## Oxide voltage from a nonuniform beam under a uniform flood

### Problem

A floating wafer is implanted under a flood of Maxwellian electrons. Its exposed surface is tied electrically to the substrate. Small isolated gates sit on a thin oxide at the wafer edge and centre.

**Conventions**

- $J_p$: net positive current density into the surface, beam ions plus emitted secondary electrons.
- $J_e$: magnitude of the flood-electron current density into the surface.
- $\langle J_p\rangle$: area average of $J_p$ over the wafer.
- $V_p, V_s, V_g$: potentials of plasma, substrate and gate.
- $V_{ox}=V_g-V_s$: oxide voltage.
- $T_e$: electron temperature as an energy; $U_e=T_e/e$ is the corresponding voltage, with $e>0$.

**Data**

| Quantity | Value | Status |
|---|---|---|
| electron temperature $T_e$ | 5 eV | given |
| edge ratio $r=J_p(\text{edge})/\langle J_p\rangle$ | 0.3 | given |
| average positive current density $\langle J_p\rangle$ | 0.1 mA/cm² | assumed |
| flood-electron density $n$ | 10⁸ cm⁻³ | assumed |
| oxide thickness $d$ | 10 nm | assumed |
| relative permittivity $\varepsilon_r$ of the oxide | 4 | assumed |
| permitted $\lvert V_{ox}\rvert$, called $V_{max}$ | 2 V | assumed |

The assumed radial profile, with $x$ the radius divided by the wafer radius, is

$$\frac{J_p(x)}{\langle J_p\rangle}=(2-r)-2(1-r)x^2 .$$

**Premises**

- $J_p$ is steady and independent of surface potential.
- $n$ and $T_e$ are the same above every point of the wafer.
- Each surface patch has a planar, collisionless sheath with monotonic potential. It absorbs every electron that reaches it.
- All surfaces lie below $V_p$.
- The oxide does not leak. Contact potentials and substrate band bending are set to zero.
- The gates are too small to alter the wafer's current balance.

**Find**

(a) $V_s-V_p$, and the oxide voltage and field at the edge gate.

(b) The oxide voltage at the centre gate.

(c) The time for the edge gate to reach a fraction 0.9 of its final voltage. It starts at $V_{ox}=0$, with the substrate already steady. Its collecting area equals its oxide area, and all its charge sits on the oxide capacitor.

(d) The highest $T_e$ that keeps both gates within $V_{max}$, with $n$ and $J_p$ unchanged.

### Solution

**Step 1: electron current to a retarding surface**

An electron of mass $m$ reaches potential $V<V_p$ if its velocity $v$ towards the wafer satisfies $mv^2/2>e(V_p-V)$. With $v_{min}=\sqrt{2e(V_p-V)/m}$,

$$J_e(V)=en\int_{v_{min}}^{\infty}v\sqrt{\frac{m}{2\pi T_e}}\,e^{-mv^2/2T_e}\,dv
=J_{e0}\,e^{(V-V_p)/U_e},$$

$$J_{e0}=en\sqrt{\frac{T_e}{2\pi m}} .$$

Here $U_e$ = 5 V and $J_{e0}$ = 0.599 mA/cm².

**Step 2: substrate balance**

The wafer floats, so the total current is zero. The tied surface has one potential $V_s$, hence one value of $J_e$:

$$\int\left[J_p-J_e(V_s)\right]dA=0
\quad\Rightarrow\quad
\langle J_p\rangle=J_{e0}\,e^{(V_s-V_p)/U_e}.$$

Local currents need not balance on this surface; the substrate carries the difference.

**Step 3: gate balance**

An isolated gate has no such path. Its own current must vanish:

$$J_p=J_{e0}\,e^{(V_g-V_p)/U_e}.$$

Divide by the substrate balance. $J_{e0}$ and $V_p$ cancel:

$$\boxed{V_{ox}=V_g-V_s=\frac{T_e}{e}\ln\frac{J_p}{\langle J_p\rangle}}$$

Sign: a gate with below-average $J_p$ must repel more electrons than the substrate does, so it sits lower.

**(a) Edge gate**

Substrate:

$$V_s-V_p=U_e\ln\frac{\langle J_p\rangle}{J_{e0}}$$

This is −8.95 V.

Oxide voltage:

$$V_{ox}=U_e\ln r$$

This is (5 V) × ln(0.3) = **−6.02 V**. The gate is negative with respect to the substrate.

The field magnitude is $\lvert V_{ox}\rvert/d$ = 0.602 V/nm.

**(b) Centre gate**

First check the profile. The area element is proportional to $2x\,dx$:

$$\int_0^1 2x\left[(2-r)-2(1-r)x^2\right]dx=(2-r)-(1-r)=1 .$$

At $x=1$ the ratio is $r$; at $x=0$ it is $2-r$ = 1.70. Therefore

$$V_{ox}(\text{centre})=U_e\ln(2-r),$$

which is **2.65 V**, gate positive.

The edge has the larger magnitude: $r(2-r)=1-(1-r)^2<1$, so $\ln(2-r)<-\ln r$.

Validity check: the largest positive current density, at the centre, is 0.170 mA/cm². It is below $J_{e0}$, so the substrate and both gates lie below $V_p$.

**(c) Charging time of the edge gate**

Capacitance per area: $C=\varepsilon_r\varepsilon_0/d$ = 0.354 µF/cm².

Take the electron current to follow $V_g$ without delay. Using the substrate balance to eliminate $J_{e0}$,

$$C\frac{dV_{ox}}{dt}=r\langle J_p\rangle-\langle J_p\rangle e^{V_{ox}/U_e}.$$

Set $y=e^{-V_{ox}/U_e}$ and $\tau=CU_e/(r\langle J_p\rangle)$. Then

$$\tau\frac{dy}{dt}=\frac1r-y,\qquad y(0)=1,$$

$$V_{ox}(t)=-U_e\ln\left[\frac1r+\left(1-\frac1r\right)e^{-t/\tau}\right].$$

As $t\to\infty$, $V_{ox}\to U_e\ln r$, the result of (a).

At a fraction $f$ of the final voltage, $y=r^{-f}$. Solving for time,

$$t_f=\tau\ln\frac{1-r}{1-r^{\,1-f}} .$$

With $\tau$ = 59.0 ms and $f$ = 0.9, $t_f$ = **107 ms**.

**(d) Limit on electron temperature**

By (b), the edge sets the limit:

$$\frac{T_e}{e}\lvert\ln r\rvert\le V_{max}
\quad\Rightarrow\quad
T_{e,max}=\frac{eV_{max}}{\lvert\ln r\rvert}.$$

This gives **1.66 eV**.

At this temperature $J_{e0}$ = 0.345 mA/cm², still above the centre's positive current density. The retarding-potential formula therefore still applies to both gates.

Step 3, the gate balance, gives the steady $V_{ox}$ of a small gate at any radius $x$; it is plotted for the assumed profile with $r$ = 0.3, at the given $T_e$ = 5 eV and at $T_{e,max}$ = 1.66 eV. At the given temperature, gates near the centre exceed $+V_{max}$ and gates near the edge fall below $-V_{max}$. At $T_{e,max}$ the whole curve stays within the limits and just reaches $-V_{max}$ at the edge.

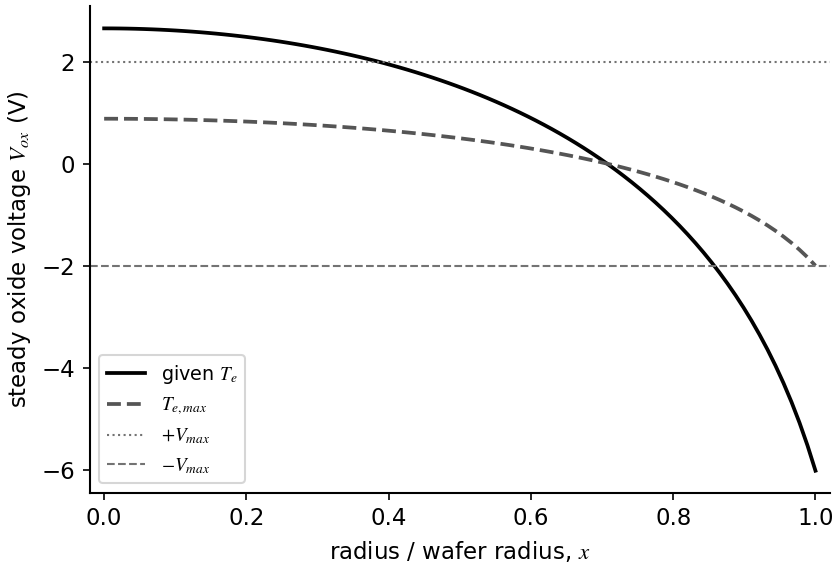

Raising $n$ at fixed $T_e$ and $J_p$ would lower $V_s$ and $V_g$ by the same amount relative to $V_p$. It would leave the steady $V_{ox}$ unchanged. Within these premises, the steady oxide voltage is reduced by lowering $T_e$ or by bringing the local $J_p$ closer to its wafer average.